# Contact theorem and third virial coefficient of hard spheres and disks

## 1. Premises and notation

**P1.** $N$ identical classical particles are in canonical equilibrium at temperature $T$ in $d$ dimensions, with $d=3$ (spheres) or $d=2$ (disks). The box is periodic, of side $L$ and volume $V=L^d$. Distances are taken to the nearest image. For $d=2$, volume means area and pressure is a force per length.

**P2.** The potential energy is a sum of pair terms, infinite for centre distance $r<\sigma$ and zero for $r>\sigma$. Here $\sigma$ is the particle diameter, and $L>4\sigma$. Internal degrees of freedom, if present, are independent of the positions.

**P3.** In the limit $N,V\to\infty$ at fixed $\rho=N/V$, the system is a homogeneous, isotropic fluid. The pressure, the chemical potential, and the pair functions and probabilities defined below have limits that are continuous in $\rho$. The pair functions converge uniformly in $r$.

Write $\beta=1/k_BT$. Let $c_d$ be the volume of the unit ball: $c_1=2$, $c_2=\pi$, $c_3=4\pi/3$. Each particle keeps all other centres out of an *exclusion ball* of radius $\sigma$. The volume $v$ of this ball and the packing fraction $\eta$ are

$$v=c_d\sigma^d,\qquad \eta=\rho\,c_d\left(\frac{\sigma}{2}\right)^d,\qquad\text{so}\qquad \rho v=2^d\eta. \tag{1}$$

The compressibility factor $Z$ and the virial coefficients $B_2$, $B_3$ are defined by

$$Z=\frac{\beta P}{\rho}=1+B_2\rho+B_3\rho^2+O(\rho^3). \tag{2}$$

By P2 the Boltzmann factor of a pair is the unit step $e_{ij}=\Theta(r_{ij}-\sigma)$. The configuration integral and the Helmholtz free energy are

$$Q_N=\int\prod_{i<j}e_{ij}\;\mathrm d\mathbf r_1\cdots\mathrm d\mathbf r_N,\qquad \beta F=-\ln\frac{Q_N}{N!\,\Lambda^{Nd}}.$$

The length $\Lambda(T)$ collects the momentum integrals and the internal partition function. It is independent of $V$, so $P=-\partial F/\partial V$ gives

$$\beta P=\frac{\partial\ln Q_N}{\partial V}. \tag{3}$$

$Q_N$ does not contain $T$. Hence $Z$, $B_2$ and $B_3$ are independent of temperature at fixed $\rho$ and $\sigma$.

## 2. Pair distribution and cavity function

The pair distribution function $g$ is defined through the density of ordered pairs:

$$\rho^2g(\mathbf r_{12})=\frac{N(N-1)}{Q_N}\int\prod_{i<j}e_{ij}\;\mathrm d\mathbf r_3\cdots\mathrm d\mathbf r_N. \tag{4}$$

The cavity function $y$ is the same expression with the factor $e_{12}$ left out. That factor does not depend on the integration variables, so

$$g(r)=\Theta(r-\sigma)\,y(r).$$

*The function $y$ is continuous.* Move particle 2 by a distance $\epsilon$. For a remaining factor $e_{2j}$ to change, particle $j$ must lie in one of the old and new exclusion balls of particle 2 but not in the other. This region has a volume of order $\epsilon$. The integrand lies between 0 and 1, so at finite $N$ the change in $y$ is at most of order $\epsilon$. Uniform convergence (P3) carries the continuity to the limit.

Therefore $g$ jumps at $r=\sigma$ from zero to the contact value

$$g(\sigma^+)=y(\sigma). \tag{5}$$

## 3. The contact theorem

**Step 1: trade the volume for the diameter.** Multiply $L$, $\sigma$ and all coordinates by $\lambda$. Each $e_{ij}$ is unchanged, and the measure gains a factor $\lambda^{Nd}$:

$$Q_N(\lambda L,\lambda\sigma)=\lambda^{Nd}\,Q_N(L,\sigma).$$

Take the logarithm and differentiate at $\lambda=1$:

$$L\frac{\partial\ln Q_N}{\partial L}+\sigma\frac{\partial\ln Q_N}{\partial\sigma}=Nd.$$

Since $V=L^d$, equation (3) makes the first term $\beta PVd=NZd$. Thus

$$Z=1-\frac{\sigma}{Nd}\,\frac{\partial\ln Q_N}{\partial\sigma}. \tag{6}$$

**Step 2: count the configurations lost when the particles grow.** Raise $\sigma$ to $\sigma+\epsilon$ at fixed $L$. An allowed configuration is lost if at least one pair has $\sigma<r_{ij}<\sigma+\epsilon$. Two such pairs restrict two independent separation vectors to thin shells, so those configurations have measure $O(\epsilon^2)$. The $N(N-1)/2$ pairs contribute equally. With (4),

$$\frac{Q_N(\sigma)-Q_N(\sigma+\epsilon)}{Q_N(\sigma)}=\frac{\rho^2V}{2}\int_{\sigma<r<\sigma+\epsilon}g(\mathbf r)\,\mathrm d\mathbf r+O(\epsilon^2).$$

The factor $V$ comes from the position of the first particle of the pair. To first order the shell has volume $\epsilon\,\partial v/\partial\sigma=\epsilon\,vd/\sigma$. Divide by $\epsilon$, let $\epsilon\to0$, and use $\rho V=N$:

$$\sigma\frac{\partial\ln Q_N}{\partial\sigma}=-\frac{Nd}{2}\,\rho v\,g(\sigma^+).$$

In a finite box $g(\sigma^+)$ stands for the average over directions. In the limit, isotropy (P3) makes the average unnecessary.

**Step 3: combine.** Insert this in (6) and use (1):

$$\boxed{Z=1+\tfrac12\rho v\,g(\sigma^+)=1+2^{d-1}\eta\,g(\sigma^+)} \tag{7}$$

This is the contact theorem. It reads $Z=1+4\eta\,g(\sigma^+)$ for spheres and $Z=1+2\eta\,g(\sigma^+)$ for disks. No density expansion was made, so it holds at any density at which P1–P3 hold. By (5) and (7), $Z$ through order $\rho^2$ requires $y(\sigma)$ through order $\rho$.

## 4. The cavity function as a ratio of probabilities

Consider $M$ particles in the same box and define two probabilities:

- $W_1^{(M)}$, that a given ball of radius $\sigma$ contains no centre;
- $W_2^{(M)}(r)$, that the union of two such balls, with centres a distance $r$ apart, contains no centre.

Add one particle at a fixed point. The product of its step factors with the other $M$ particles is 1 if its exclusion ball is empty and 0 otherwise. Integration over those $M$ particles gives $Q_MW_1^{(M)}$. By periodicity this is independent of the point, so

$$Q_{M+1}=V\,Q_M\,W_1^{(M)}. \tag{8}$$

In the integral for $y$, particles 1 and 2 are fixed and do not interact with each other. Their step factors require both exclusion balls to be free of the other $N-2$ centres. The integral is therefore $Q_{N-2}W_2^{(N-2)}(r)$. Apply (8) twice to $Q_N$:

$$y(r)=\frac{N(N-1)}{\rho^2}\,\frac{Q_{N-2}W_2^{(N-2)}(r)}{Q_N}=\left(1-\frac1N\right)\frac{W_2^{(N-2)}(r)}{W_1^{(N-1)}W_1^{(N-2)}}.$$

In the limit the systems of $N$, $N-1$ and $N-2$ particles have the same density. By P3 the superscripts drop out, and wherever $W_1>0$,

$$y(r)=\frac{W_2(r)}{W_1^2}. \tag{9}$$

## 5. First order in the density

Let $n$ be the number of centres in a region $\Omega$ of volume $|\Omega|$. Let $\mathbf 1_{n=0}$ be 1 for $n=0$ and 0 otherwise. For every integer $n\ge0$,

$$1-n\;\le\;\mathbf 1_{n=0}\;\le\;1-n+\tfrac12n(n-1).$$

For $n=0$ all three expressions equal 1. For $n\ge1$ the left one is at most zero, and the right one equals $\tfrac12(n-1)(n-2)\ge0$.

Take the average. Homogeneity gives $\langle n\rangle=\rho|\Omega|$. The number of ordered pairs in $\Omega$ is $n(n-1)$, and its mean is the double integral of $\rho^2g$. The probability $W(\Omega)$ that $\Omega$ is empty thus obeys

$$1-\rho|\Omega|\;\le\;W(\Omega)\;\le\;1-\rho|\Omega|+\frac{\rho^2}{2}\int_\Omega\!\int_\Omega g(r_{12})\,\mathrm d\mathbf r_1\,\mathrm d\mathbf r_2. \tag{10}$$

**Bound on the last term.** Put $x=\rho v=2^d\eta$ and take $x<1$. The left inequality gives $W_1\ge1-x>0$. If the union of two balls is empty, so is each ball; hence $W_2\le W_1$. By (9),

$$g\le y\le\frac1{W_1}\le\frac1{1-x}.$$

The last term of (10) is therefore at most $(\rho|\Omega|)^2/[2(1-x)]$.

**Application to the two regions.** Let $\omega(r)$ be the volume of the *lens* common to two exclusion balls a distance $r$ apart. Their union has volume $2v-\omega(r)$. Put $u=\rho\,[2v-\omega(r)]$, which lies between $x$ and $2x$. Use (10) for the numerator and the denominator of (9):

$$\frac{1-u}{\left[1-x+\dfrac{x^2}{2(1-x)}\right]^2}\;\le\;y(r)\;\le\;\frac{1-u+\dfrac{u^2}{2(1-x)}}{(1-x)^2}. \tag{11}$$

Both bounds expand as $1-u+2x+O(\rho^2)$, and $2x-u=\rho\,\omega(r)$. Hence, uniformly in $r$,

$$y(r)=1+\rho\,\omega(r)+O(\rho^2). \tag{12}$$

The volumes of the two separate balls cancel between $W_2$ and $W_1^2$, and their overlap remains.

## 6. The lens

For $r\ge2\sigma$ the balls do not overlap and $\omega=0$. For $0\le r\le2\sigma$, the plane midway between the centres cuts the lens into two equal caps. Measure $z$ along the axis from the centre of one ball; its cap runs from $z=r/2$ to $z=\sigma$. The slice at $z$ is a $(d-1)$-dimensional ball of radius $\sqrt{\sigma^2-z^2}$. So

$$\omega(r)=2c_{d-1}\int_{r/2}^{\sigma}\left(\sigma^2-z^2\right)^{(d-1)/2}\mathrm dz. \tag{13}$$

The integrand is positive, so $\omega$ decreases as $r$ grows towards $2\sigma$. To first order in $\rho$, $g$ is largest at contact.

**Spheres.** The slices are disks, and $c_2=\pi$:

$$\omega(r)=2\pi\left[\frac{2\sigma^3}{3}-\frac{\sigma^2r}{2}+\frac{r^3}{24}\right]=v\left[1-\frac{3r}{4\sigma}+\frac{r^3}{16\sigma^3}\right].$$

With $\rho v=8\eta$, equation (12) becomes, for $r\le2\sigma$,

$$y(r)=1+8\eta\left[1-\frac{3r}{4\sigma}+\frac{r^3}{16\sigma^3}\right]+O(\eta^2). \tag{14}$$

At contact the bracket is $1-\tfrac34+\tfrac1{16}=\tfrac5{16}$. Thus

$$\omega(\sigma)=\frac{5\pi}{12}\sigma^3,\qquad g(\sigma^+)=1+\frac52\eta+O(\eta^2). \tag{15}$$

**Disks.** The slices are chords, and $c_1=2$. Substitute $z=\sigma\cos\varphi$, with $\cos\varphi_0=r/2\sigma$:

$$\omega(r)=4\sigma^2\int_0^{\varphi_0}\sin^2\varphi\,\mathrm d\varphi=2\sigma^2\left(\varphi_0-\sin\varphi_0\cos\varphi_0\right).$$

With $\rho\sigma^2=4\eta/\pi$, equation (12) becomes, for $r\le2\sigma$,

$$y(r)=1+\frac{8\eta}{\pi}\left[\arccos\frac{r}{2\sigma}-\frac{r}{2\sigma}\sqrt{1-\frac{r^2}{4\sigma^2}}\right]+O(\eta^2). \tag{16}$$

At contact $\varphi_0=\pi/3$ and $\sin\varphi_0\cos\varphi_0=\sqrt3/4$. Thus

$$\omega(\sigma)=\left(\frac{2\pi}{3}-\frac{\sqrt3}{2}\right)\sigma^2,\qquad g(\sigma^+)=1+\left(\frac83-\frac{2\sqrt3}{\pi}\right)\eta+O(\eta^2). \tag{17}$$

## 7. The virial coefficients

Insert (5) and (12) in the contact theorem (7):

$$Z=1+\tfrac12v\,\rho+\tfrac12v\,\omega(\sigma)\,\rho^2+O(\rho^3).$$

Comparison with (2) gives

$$B_2=\frac v2,\qquad B_3=\frac{v\,\omega(\sigma)}{2},\qquad \frac{B_3}{B_2^2}=\frac{2\,\omega(\sigma)}{v}. \tag{18}$$

The ratio is twice the fraction of an exclusion ball that is shared with the exclusion ball of a touching neighbour.

**Spheres**, from (15):

$$B_2=\frac{2\pi}{3}\sigma^3,\qquad B_3=\frac{5\pi^2}{18}\sigma^6,\qquad\boxed{\frac{B_3}{B_2^2}=\frac58}$$

$$Z=1+4\eta+10\eta^2+O(\eta^3). \tag{19}$$

**Disks**, from (17):

$$B_2=\frac{\pi}{2}\sigma^2,\qquad B_3=\left(\frac{\pi^2}{3}-\frac{\sqrt3\,\pi}{4}\right)\sigma^4,\qquad\boxed{\frac{B_3}{B_2^2}=\frac43-\frac{\sqrt3}{\pi}}$$

$$Z=1+2\eta+\left(\frac{16}{3}-\frac{4\sqrt3}{\pi}\right)\eta^2+O(\eta^3). \tag{20}$$

In decimals, $B_3/B_2^2$ is 0.625 for spheres and 0.782 for disks. The coefficient of $\eta^2$ in (20) is 3.128.

## 8. Second route: the chemical potential

This route does not use the contact theorem. From $\mu=F_N-F_{N-1}$ and (8),

$$\beta\mu=\ln(\rho\Lambda^d)+m(\rho),\qquad m=-\ln W_1.$$

**$W_1$ to second order.** Subtracting $n(n-1)(n-2)/6$ from the upper bound on $\mathbf 1_{n=0}$ in Section 5 gives $-(n-1)(n-2)(n-3)/6$. This is 1 for $n=0$ and at most zero for $n\ge1$, so it is a lower bound.

The mean of $n(n-1)(n-2)$ is the integral over $\Omega$ of the density of ordered triplets. Dropping all step factors that involve the three fixed particles bounds that density by $N^3Q_{N-3}/Q_N$, which tends to $(\rho/W_1)^3$ by (8). The right side of (10) therefore equals $W(\Omega)$ up to $O(\rho^3)$.

Take $\Omega$ to be one exclusion ball, and insert $g=\Theta(r-\sigma)+O(\rho)$. To leading order the double integral is $v^2$ minus the measure $J$ of the pairs of points in the ball that are closer than $\sigma$. If the first point is a distance $r$ from the centre, the second lies in a lens of volume $\omega(r)$. So

$$W_1=1-\rho v+\tfrac12\rho^2\left(v^2-J\right)+O(\rho^3),\qquad J=\int_{r<\sigma}\omega(r)\,\mathrm d\mathbf r.$$

In the logarithm the terms in $v^2$ cancel:

$$m=\rho v+\tfrac12J\rho^2+O(\rho^3).$$

**Pressure.** At fixed $T$ the Gibbs–Duhem relation is $\mathrm dP=\rho\,\mathrm d\mu$. Integrate by parts from $\rho=0$, where $P=0$:

$$\beta P=\rho+\rho\,m-\int_0^\rho m(\rho')\,\mathrm d\rho'=\rho+\tfrac12v\rho^2+\tfrac13J\rho^3+O(\rho^4).$$

Hence $B_2=v/2$ and $B_3=J/3$.

**Spheres.** With $s=r/\sigma$,

$$J=3v^2\int_0^1s^2\left(1-\frac{3s}{4}+\frac{s^3}{16}\right)\mathrm ds=3v^2\left(\frac13-\frac3{16}+\frac1{96}\right)=\frac{15}{32}v^2.$$

Then $B_3=5v^2/32$, and division by $B_2^2=v^2/4$ returns $5/8$.

**Disks.** Write $\omega=\sigma^2a(s)$. By (13), $a'(s)=-\sqrt{4-s^2}$. Integration by parts gives

$$J=2\pi\sigma^4\int_0^1s\,a(s)\,\mathrm ds=\pi\sigma^4\left[a(1)+\int_0^1s^2\sqrt{4-s^2}\,\mathrm ds\right].$$

With $s=2\sin t$ the last integral is $4\int_0^{\pi/6}\sin^2 2t\,\mathrm dt=\pi/3-\sqrt3/4$, which is $a(1)/2$ by (17). So $J=\tfrac32v\,\omega(\sigma)$, and $B_3=J/3$ agrees with (18).

## 9. Numerical illustration: nitrogen as a hard-sphere gas

Model nitrogen gas at $T$ = 1000 K and $P$ = 100 bar by P1–P3 with $d=3$ and an assumed effective diameter $\sigma$ = 0.33 nm. All results below belong to this model.

Per mole, with $N_A$ the Avogadro constant, the coefficients are $N_AB_2$ = 45.3 cm³/mol and $N_A^2B_3$ = 1284 cm⁶/mol².

The pressure is given and the density is unknown. Multiply (19) by $\eta$ and drop the remainder:

$$\eta\left(1+4\eta+10\eta^2\right)=\eta_0,\qquad \eta_0=\frac{\pi\sigma^3P}{6k_BT}.$$

The left side increases from zero for $\eta>0$, so there is one positive root. Then $Z=\eta_0/\eta$ and $\rho=6\eta/\pi\sigma^3$. Keeping one, two or three terms of the bracket gives:

| Terms kept | $\eta$ | $Z$ | Molar volume $N_A/\rho$ (cm³/mol) |
|---|---|---|---|
| Ideal gas | 0.01363 | 1 | 831.4 |
| Through $B_2$ | 0.01296 | 1.0518 | 874.5 |
| Through $B_3$ | 0.01294 | 1.0534 | 875.9 |

In the last row $\rho$ = 0.688 nm⁻³, and (15) gives the contact value $g(\sigma^+)$ = 1.0323. The $B_2$ term contributes $4\eta$ = 0.0518 to $Z$, and the $B_3$ term contributes $10\eta^2$ = 0.00167.

**Truncation error.** At this density $x=8\eta$ = 0.104, which is below 1, so (11) applies. At contact $u=(2-\tfrac5{16})x$ = 0.175. The contact value of the model, with all orders in density included, then lies between 1.0134 and 1.0481. By the contact theorem (7), $Z$ lies between 1.0524 and 1.0542.

At this density the terms beyond $B_3$ therefore change $Z$ = 1.0534 by at most 9.8 × 10⁻⁴, which is less than the $B_3$ term. The pressure of the model lies between 99.91 bar and 100.08 bar.

The bounds (11) on the contact value of spheres close in on the line $1+\tfrac52\eta$ of (15) as $\eta\to0$, and they spread apart as the density rises. The figure shows $g(\sigma^+)=(Z-1)/4\eta$ against $\eta$, so stopping at $B_2$ gives the horizontal line at 1 and stopping at $B_3$ gives the sloping line. At the packing fraction of the nitrogen model, $\eta$ = 0.01294, even the lower bound lies above 1, so stopping at $B_2$ underestimates $Z$ there.

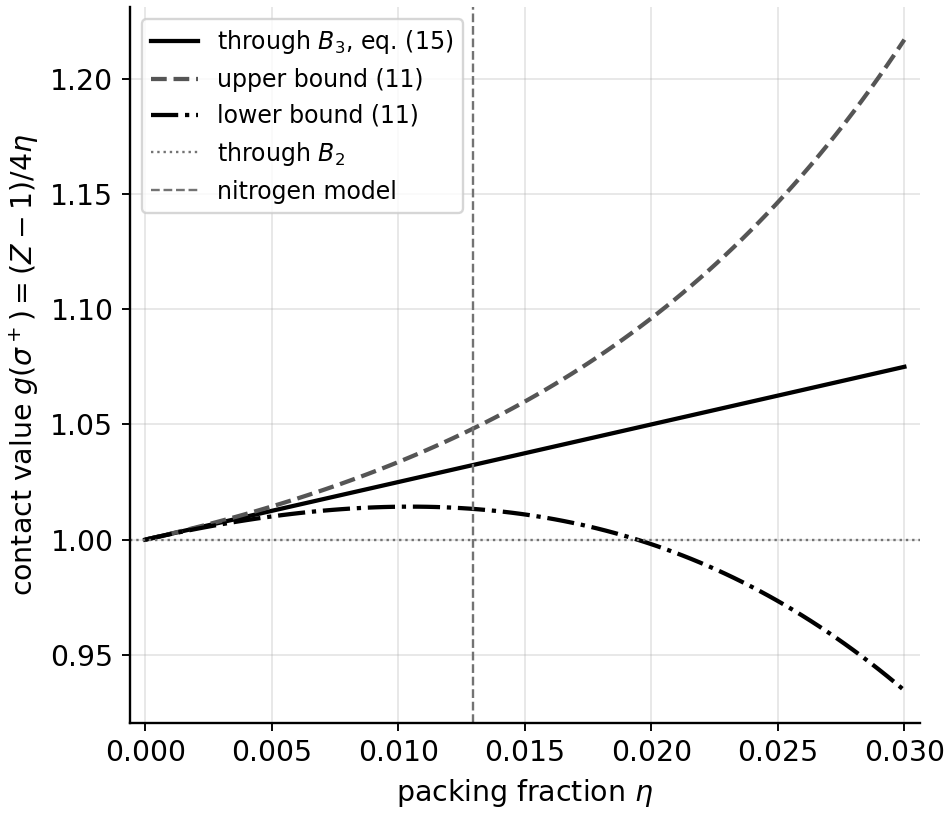

